# Ductile-to-brittle transition rate of an aged solder joint

## Premises and conventions

A solder ball sits on a pad, with an intermetallic layer between them. A flat tool pushes the ball sideways at speed $v$. I want the rate above which the layer breaks at the onset of solder flow, and how ageing moves that rate.

1. **Rate measure.** The nominal strain rate is $\dot\varepsilon=v/L$, where $L$ is a fixed length of the joint.
2. **Solder.** It is incompressible and rigid-viscoplastic, without hardening. Its uniaxial flow stress at strain rate $q$ is
$$\sigma_f(q)=\sigma_0\left(\frac{q}{\dot\varepsilon_0}\right)^m,\qquad m>0. \tag{1}$$
The reference rate $\dot\varepsilon_0$ gives $\sigma_0$ the unit of stress.
3. **Flow problem.** Inertia, body forces and heating are left out. Pad and layer count as rigid here. The solder has zero velocity at the bonded interface. At the tool face its normal velocity is $v$ and the shear traction is zero. The remaining surface is free of traction. I evaluate the stress in the initial geometry.
4. **Layer.** For fracture the layer is linear elastic. It holds a flaw of length $2a$ parallel to the interface, which runs when the opening-mode stress intensity reaches $K_c$. The toughness $K_c$ does not depend on rate.
5. **Ageing.** It takes place at constant temperature and changes the layer thickness $h$ and the flaw size. The flaw keeps its proportion to the layer, $a=\beta h$. The quantities $\sigma_0$, $m$, $K_c$ and the ball geometry stay fixed.

I call the joint brittle if the flaw runs at the onset of flow, and ductile if the solder flows with the flaw at rest.

## Step 1: the interface stress is a fixed multiple of the flow stress

Let $u_i$ be the solder velocity and $D_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$ the strain-rate tensor. With the local equivalent rate $q=\sqrt{\tfrac23 D_{ij}D_{ij}}$, the deviatoric stress is

$$s_{ij}=\frac{2}{3}\,\frac{\sigma_f(q)}{q}\,D_{ij}. \tag{2}$$

The factor $\tfrac23$ makes the equivalent stress equal to the flow stress:

$$\sqrt{\tfrac32 s_{ij}s_{ij}}=\frac{2}{3}\,\frac{\sigma_f}{q}\sqrt{\tfrac32 D_{ij}D_{ij}}=\frac{2}{3}\,\frac{\sigma_f}{q}\cdot\frac{3}{2}\,q=\sigma_f(q).$$

Now I multiply the tool speed by $\lambda>0$ and try the velocity field $\lambda u_i$. It is still incompressible and meets the new velocity conditions. It has $D_{ij}\to\lambda D_{ij}$ and $q\to\lambda q$, so (1) and (2) give

$$s_{ij}\to\lambda^{m-1}\lambda\, s_{ij}=\lambda^m s_{ij}.$$

If the pressure is also multiplied by $\lambda^m$, the whole stress tensor is multiplied by $\lambda^m$. Equilibrium and the zero-traction conditions are linear and homogeneous in stress, so they still hold. The trial field therefore solves the new problem.

It is also the unique solution. The velocity field minimises the integral of

$$\phi=\frac{\sigma_0\dot\varepsilon_0}{m+1}\left(\frac{q}{\dot\varepsilon_0}\right)^{m+1}$$

over the solder volume, and $\phi$ is strictly convex in $D_{ij}$ because $m+1>1$. The bonded interface excludes an added rigid motion, and the free surface fixes the constant in the pressure.

Let $\sigma_i$ be the opening stress averaged over a fixed interface patch that contains the flaw. I place the patch on the side in tension. Since $\sigma_i$ scales as $v^m$, just as $\sigma_f(\dot\varepsilon)$ does, their ratio $B$ is independent of rate:

$$\sigma_i=B\,\sigma_f(\dot\varepsilon)=B\sigma_0\left(\frac{\dot\varepsilon}{\dot\varepsilon_0}\right)^m,\qquad B>0. \tag{3}$$

## Step 2: the strength of the layer

I take the patch average as the stress that loads the flaw:

$$K=Y\sigma_i\sqrt{\pi a}.$$

The factor $Y$ is taken to depend on the flaw's proportions through $a/h$ alone. Premise 5 fixes $a/h=\beta$, so $Y$ stays constant during ageing. Setting $K=K_c$ gives the interface stress at which the flaw runs:

$$\sigma_c=\frac{K_c}{Y\sqrt{\pi a}}. \tag{4}$$

## Step 3: the transition rate

The joint is brittle when $\sigma_i\ge\sigma_c$. With (3) and (4) this reads

$$B\sigma_0\left(\frac{\dot\varepsilon}{\dot\varepsilon_0}\right)^m\ge\frac{K_c}{Y\sqrt{\pi a}}.$$

The left side increases with $\dot\varepsilon$, because $m>0$. There is thus one crossing, and the brittle range lies above it:

$$\boxed{\;\dot\varepsilon^*=\dot\varepsilon_0\left[\frac{K_c}{B\sigma_0Y\sqrt{\pi a}}\right]^{1/m}\;} \tag{5}$$

Dividing (3) by (4) and using (5) gives the load ratio

$$\frac{\sigma_i}{\sigma_c}=\left(\frac{\dot\varepsilon}{\dot\varepsilon^*}\right)^m. \tag{6}$$

Multiplying $K_c$ by a factor $f$ multiplies $\dot\varepsilon^*$ by $f^{1/m}$. Multiplying $a$ by $f$ multiplies it by $f^{-1/(2m)}$.

## Step 4: the effect of ageing

For diffusion-controlled growth I take a growth speed inversely proportional to the thickness:

$$\frac{dh}{dt}=\frac{k}{2h}.$$

This is $d(h^2)/dt=k$. If the layer has thickness $h_0$ after reflow, at $t=0$, then

$$h(t)=\sqrt{h_0^2+kt}=h_0\sqrt{1+\frac{t}{\tau}},\qquad \tau=\frac{h_0^2}{k}. \tag{7}$$

Equation (5) contains $a^{-1/(2m)}$, and $a=\beta h$ is proportional to $(1+t/\tau)^{1/2}$. Hence

$$\boxed{\;\dot\varepsilon^*(t)=\dot\varepsilon^*(0)\left(1+\frac{t}{\tau}\right)^{-1/(4m)}\;} \tag{8}$$

The logarithmic slope is

$$\frac{d\ln\dot\varepsilon^*}{d\ln t}=-\frac{1}{4m}\,\frac{t}{t+\tau}. \tag{9}$$

For $t\gg\tau$ it tends to $-1/(4m)$, so the transition rate falls as

$$\dot\varepsilon^*\propto t^{-1/(4m)}.$$

At $t=\tau$ the slope has half that size. With $h_0=0$ the power law holds at every $t>0$.

## Step 5: the ageing time that makes a given test brittle

At a fixed test rate $\dot\varepsilon$, I set $\sigma_i=\sigma_c$ and solve for the thickness:

$$h_c=\frac{1}{\pi\beta}\left[\frac{K_c}{YB\sigma_f(\dot\varepsilon)}\right]^2. \tag{10}$$

If $h_c>h_0$, the fresh joint is ductile at this rate. By (7) it turns brittle at

$$t_c=\frac{h_c^2-h_0^2}{k}. \tag{11}$$

If $h_c\le h_0$, it is brittle from the start.

## Numerical illustration: high-speed ball shear

I apply the result to a model joint of the SnAgCu-on-copper kind. Its material and geometry parameters are assumed, so the results belong to the model:

- **Solder:** assumed $\sigma_0=$ 60 MPa at the assumed reference rate $\dot\varepsilon_0=$ 1 s$^{-1}$, with assumed $m=$ 0.1.
- **Joint:** assumed $B=$ 3 and $L=$ 0.2 mm.
- **Layer:** assumed $K_c=$ 1 MPa m$^{1/2}$, $Y=$ 1.1 and $\beta=$ 0.5.
- **Growth:** assumed $h_0=$ 2000 nm and $k=$ 6 nm$^2$ s$^{-1}$ at the ageing temperature.

The tool speed is 1 m/s and the ageing time is 2 × 10⁶ s. The nominal test rate is then $v/L=$ 5000 s$^{-1}$, and (3) gives an interface stress of 422 MPa.

| Quantity | Fresh | Aged |
|---|---|---|
| Layer thickness $h$ (nm) | 2000 | 4000 |
| Flaw size $a$ (nm) | 1000 | 2000 |
| Layer strength $\sigma_c$ (MPa) | 513 | 363 |
| Transition rate $\dot\varepsilon^*$ (s$^{-1}$) | 3.53 × 10⁴ | 1100 |
| Transition tool speed $L\dot\varepsilon^*$ (m/s) | 7.06 | 0.221 |
| Load ratio $\sigma_i/\sigma_c$ | 0.823 | 1.16 |

The load ratio is below 1 in the fresh joint and above 1 in the aged one. The same shear test therefore changes from ductile to brittle. Ageing multiplies the layer strength by 0.707 and the transition rate by 0.0312; the exponent $1/m=$ 10 connects the two factors.

Equation (10) puts the change at a thickness of 2960 nm. With (11), the model joint turns brittle at this tool speed after 7.90 × 10⁵ s of ageing.

How long can the model joint age before a shear test at a given rate turns brittle? The transition rate (8) is plotted against ageing time, with $m=$ 0.1, $h_0=$ 2000 nm, $k=$ 6 nm$^2$ s$^{-1}$ and the other material and geometry parameters held at the values above; the joint is brittle above the curve and ductile below it. The curve is nearly flat at first, then bends downwards and crosses the test rate of 5000 s$^{-1}$ at $t_c$.

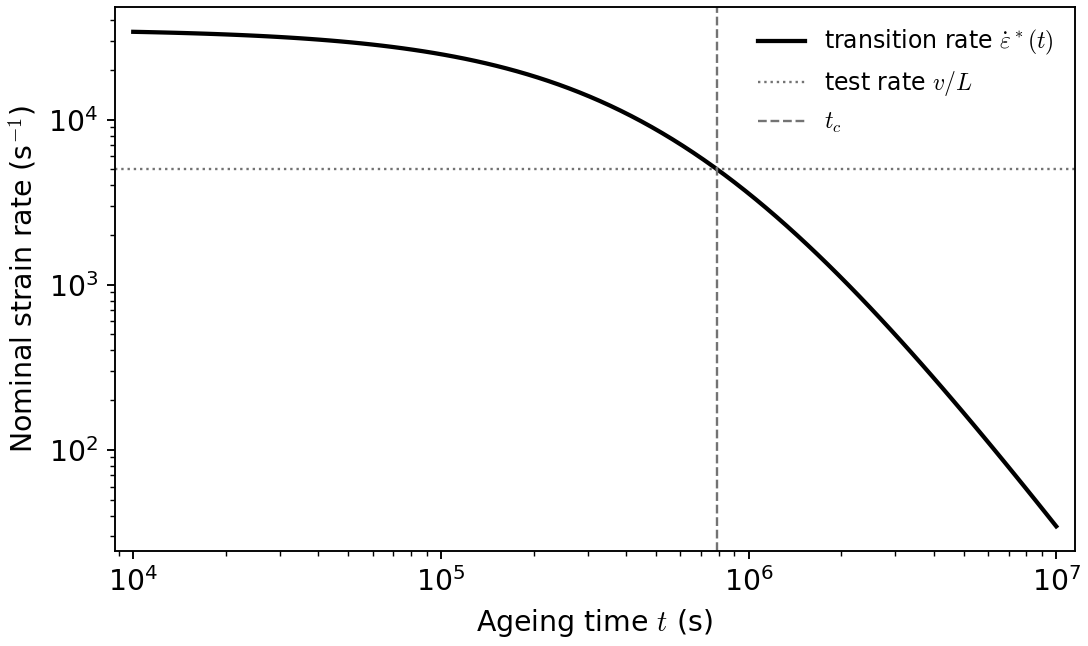

